**Zero-phonon weight for super-ohmic acoustic coupling**

A localized centre has a ground state g and an excited state e. Phonons shift the energy of e relative to g linearly in their displacements and cause no transitions between the two states. The Hamiltonian is

H = Σ_q ħω_q b_q†b_q + |e⟩⟨e| [E + Σ_q ħg_q (b_q + b_q†)],

with real g_q. All frequencies are angular frequencies, k is the Boltzmann constant, and the spectral density is defined as

J(ω) = Σ_q g_q² δ(ω − ω_q).

Before a weak light pulse the centre is in g and the phonons are in equilibrium at temperature T. The optical coherence created at t = 0 is written as C(t) exp(−iΩ₀t), where ħΩ₀ = E − ħ Σ_q g_q²/ω_q is the energy of the transition between the relaxed states and C(0) = 1.

**Problem 1. One vibration**

Find C(t) for a single mode of frequency ω and coupling g.

**Solution.** Put λ = g/ω. Completing the square gives the phonon Hamiltonian in the excited state:

ħωb†b + ħg(b + b†) = ħω(b† + λ)(b + λ) − ħg²/ω.

The last term is part of ħΩ₀. With the displacement operator D(α) = exp(αb† − α*b), the relation D(λ)†bD(λ) = b + λ holds, so

C(t) = ⟨exp(iωt b†b) D(λ)† exp(−iωt b†b) D(λ)⟩ = ⟨D(−λe^{iωt}) D(λ)⟩.

The product rule D(α)D(β) = D(α + β) exp[(αβ* − α*β)/2] gives the phase factor exp(−iλ² sin ωt) and a single displacement γ = λ(1 − e^{iωt}), for which |γ|² = 2λ²(1 − cos ωt).

For an operator X linear in b and b†, the thermal average of a harmonic mode obeys ⟨exp X⟩ = exp(⟨X²⟩/2). Hence ⟨D(γ)⟩ = exp[−|γ|²(2n + 1)/2], where n is the Bose occupation and 2n + 1 = coth(ħω/2kT). Together,

C(t) = exp{−λ²[coth(ħω/2kT)(1 − cos ωt) + i sin ωt]}.

The exponent is of second order in λ. A cumulant expansion carried to second order therefore reproduces C(t) of this model in full.

**Problem 2. The acoustic spectral density**

Let the phonons be longitudinal waves ω = vq of an isotropic continuum with mass density ρ and volume V. Let the level shift be Ξ times the dilatation, averaged over the normalized density exp(−r²/ℓ²)/(π^{3/2}ℓ³). Find J(ω).

**Solution.** The dilatation of a mode has amplitude q√(ħ/2ρVω). The average over the density multiplies it by the Fourier transform F(q) = exp(−q²ℓ²/4). The phase of each coupling can be absorbed in b_q, so that

g_q² = Ξ²q² F(q)²/(2ρħVω).

The sum over q becomes V/(2π)³ ∫ 4πq² dq, and the delta function sets q = ω/v with a factor 1/v. The result is

J(ω) = Aω³ exp(−ω²/ωc²), A = Ξ²/(4π²ρħv⁵), ωc = √2(v/ℓ).

The constant A has the unit of time squared. The cutoff ωc is set by the size of the orbital.

**Problem 3. When does the coherence keep a plateau?**

Let J(ω) be continuous, positive for ω > 0, proportional to ω^s at small ω, and rapidly decreasing at large ω. For which s does |C(t)| tend to a nonzero value at T > 0? Apply the answer to the J(ω) of Problem 2.

**Solution.** Independent modes multiply their coherences, so their exponents add:

|C(t)| = exp{−∫₀^∞ f(ω)(1 − cos ωt) dω}, f(ω) = [J(ω)/ω²] coth(ħω/2kT).

At small ω the hyperbolic cotangent behaves as 2kT/ħω, and f is proportional to ω^{s−3}. This is integrable at ω = 0 if s > 2. The Riemann–Lebesgue lemma then removes the cosine term at late times, and

|C(t)| → exp[−S(T)], S(T) = ∫₀^∞ [J(ω)/ω²] coth(ħω/2kT) dω.

If s ≤ 2, take the part of the integral above a small frequency ε. It tends to ∫_ε^∞ f dω at late times, and this grows without bound as ε → 0. Since the integrand is nonnegative, the full exponent diverges and |C(t)| → 0.

The acoustic density has s = 3. Its plateau is nonzero at every finite temperature, with

S(T) = A ∫₀^∞ ω exp(−ω²/ωc²) coth(ħω/2kT) dω.

**Problem 4. Zero temperature**

Find S(0). Does |C(t)| approach its plateau from above or from below?

**Solution.** At T = 0 the hyperbolic cotangent equals 1, and

S(0) = A ∫₀^∞ ω exp(−ω²/ωc²) dω = Aωc²/2.

The time-dependent part of ln|C(t)| is

R(t) = A ∫₀^∞ h(ω) cos ωt dω, h(ω) = ω exp(−ω²/ωc²), so that |C(t)| = exp[−S(0) + R(t)].

Two integrations by parts give

R(t) = −(A/t²)[h′(0) + ∫₀^∞ h″(ω) cos ωt dω].

Here h′(0) = 1, and the remaining integral vanishes at late times. Thus R(t) → −A/t², and the coherence approaches the plateau from below. It first falls past exp[−S(0)] and then recovers. At ωct = 3, for instance, R/S(0) = −0.285.

**Problem 5. The first thermal increase**

Find the leading growth of S(T) − S(0) for kT much smaller than ħωc, and bound the error.

**Solution.** The identity coth(x/2) − 1 = 2/(eˣ − 1), with x = ħω/kT, gives

S(T) − S(0) = A(kT/ħ)² ∫₀^∞ 2x exp[−(kT/ħωc)²x²]/(eˣ − 1) dx.

The Gaussian lies between 1 − (kT/ħωc)²x² and 1. The integrals needed are

∫₀^∞ x/(eˣ − 1) dx = π²/6, ∫₀^∞ x³/(eˣ − 1) dx = (π²/6)(2π²/5).

Therefore S(T) − S(0) lies between

(π²/3)A(kT/ħ)² [1 − (2π²/5)(kT/ħωc)²] and (π²/3)A(kT/ħ)².

The leading increase is (π²/3)A(kT/ħ)². It is quadratic in T and does not contain the cutoff.

**Problem 6. High temperature**

Find the leading form of S(T) for kT much larger than ħωc, again with a bound.

**Solution.** Let y = ħω/2kT. The partial-fraction series

y coth y = 1 + 2 Σ_{m≥1} y²/(y² + m²π²)

has positive terms. Dropping y² in the denominators enlarges them, and Σ 1/m² = π²/6, so

1 ≤ y coth y ≤ 1 + y²/3.

Insert ω coth y = (2kT/ħ) y coth y into S(T), and use

∫₀^∞ exp(−ω²/ωc²) dω = √π ωc/2, ∫₀^∞ ω² exp(−ω²/ωc²) dω = √π ωc³/4.

The lower bound gives S_high = √π Aωc kT/ħ, and both bounds together read

S_high ≤ S(T) ≤ S_high [1 + (ħωc/2kT)²/6].

The ratio S(T)/S_high tends to 1 as T rises. The plateau exp[−S(T)] then falls exponentially with T, at a rate set by the product Aωc.

**Problem 7. The line that does not broaden**

Define the absorption spectrum, normalized to unit area, as

I(δ) = (1/2π) ∫ C(t) e^{iδt} dt,

with t running from −∞ to ∞ and δ the detuning from Ω₀. Show that I(δ) contains a delta function of weight exp[−S(T)] on a continuous background.

**Solution.** Write C(t) = exp[−S(T) + K(t)] with

K(t) = ∫₀^∞ [J(ω)/ω²][coth(ħω/2kT) cos ωt − i sin ωt] dω.

The sine part equals (√π/4)Aωc³t exp(−ωc²t²/4) in magnitude, which is integrable over time. Two integrations by parts, as in Problem 4, bound the cosine part by a constant divided by t² at late times, for T = 0 and for T > 0. Since K(t) is also bounded, both K(t) and exp[K(t)] − 1 are absolutely integrable. Separating the constant part of C(t) gives

I(δ) = exp[−S(T)] δ_D(δ) + exp[−S(T)] (1/2π) ∫ {exp[K(t)] − 1} e^{iδt} dt,

where δ_D is the Dirac delta function. The second term is the Fourier transform of an absolutely integrable function and is therefore continuous in δ. It is the phonon sideband and has area 1 − exp[−S(T)].

Temperature moves weight from the line to the sideband. It gives the line no width, and no shift either, because Ω₀ does not contain T.

The one-phonon part of the sideband follows from replacing exp(K) − 1 by K. With

coth(ħω/2kT) cos ωt − i sin ωt = (n + 1)e^{−iωt} + n e^{iωt},

it equals exp[−S(T)] Aδ exp(−δ²/ωc²)(n + 1) for δ > 0, with n taken at ω = δ. For δ < 0 the factor δ(n + 1) is replaced by |δ|n, with n taken at |δ|. At T > 0 both sides tend to exp[−S(T)] AkT/ħ as δ → 0, so the sharp line stands on a background of finite height.

**Problem 8. A G centre in silicon**

Treat the zero-phonon transition of a G centre in silicon as the two-level model above, coupled to acoustic phonons alone. The assumed parameters are A = 0.002 ps² and ħωc = 20 meV. Find the zero-phonon weight at T = 0 and at 10, 77 and 300 K. Check whether the end of a Debye spectrum at the compiled Debye temperature of silicon, 645 K (Råsander 2015), would matter.

**Solution.** The cutoff is ωc = 30.4 ps⁻¹. Problem 4 gives S(0) = 0.923 and a zero-phonon weight of 0.397 at T = 0.

For the other temperatures, substitute ω = ωcu:

S(T) = Aωc² ∫₀^∞ u exp(−u²) coth(uħωc/2kT) du.

Numerical integration gives the second column below. The fourth column is the lower bound S_high of Problem 6. The fifth is the upper bound S(0) + (π²/3)A(kT/ħ)² of Problem 5.

T (K) | S(T) | exp[−S(T)] | S_high | S(0) + (π²/3)A(kT/ħ)²
--- | --- | --- | --- | ---
10 | 0.934 | 0.393 | 0.141 | 0.935
77 | 1.43 | 0.239 | 1.09 | 1.59
300 | 4.33 | 0.0131 | 4.23 | 11.1

At 10 K the bound of Problem 5 places the thermal increase at most 0.73 percent below its quadratic form. At 300 K the bound of Problem 6 places S(T) at most 2.5 percent above its linear form. At 77 K the integral lies between the two forms.

How does S(T) pass from its quadratic growth to its linear form as the crystal warms? The figure shows the full integral and the two limiting forms against temperature, with A = 0.002 ps² and ħωc = 20 meV held fixed. The full curve starts along the quadratic form, leaves it as the temperature rises, and approaches S_high from above.

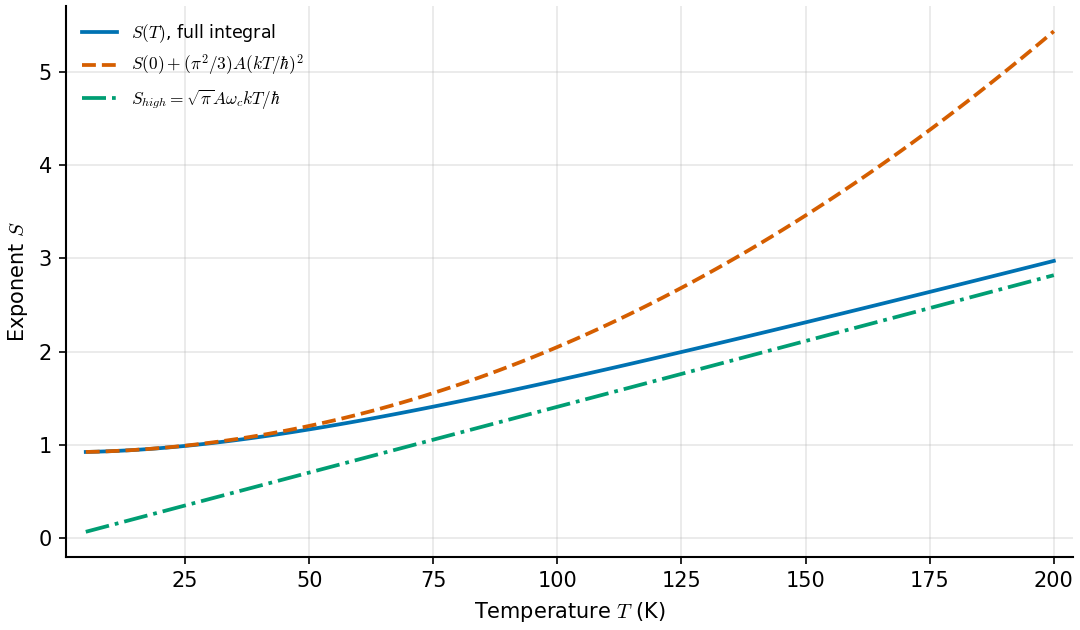

The Debye frequency is ω_D = kΘ_D/ħ, with Θ_D the Debye temperature. Cutting the spectrum at ω_D removes the part of S(T) from ω > ω_D. Since the hyperbolic cotangent decreases with ω, this part is at most

S(0) exp(−ω_D²/ωc²) coth(Θ_D/2T).

The bound grows with T and equals 5.2 × 10⁻⁴ at 300 K. The cut therefore changes S by at most this amount at all the temperatures considered.

In time, the coherence at T = 0 has fallen to 0.305 at t = 3/ωc = 98.7 fs, below its plateau of 0.397, to which it then tends. At each temperature in the table the coherence tends to the corresponding value of exp[−S(T)].

Within this model the G-centre line thus loses weight as the crystal warms, from exp(−Aωc²/2) at T = 0 towards exp(−√π Aωc kT/ħ) behaviour at high temperature, while its width stays zero.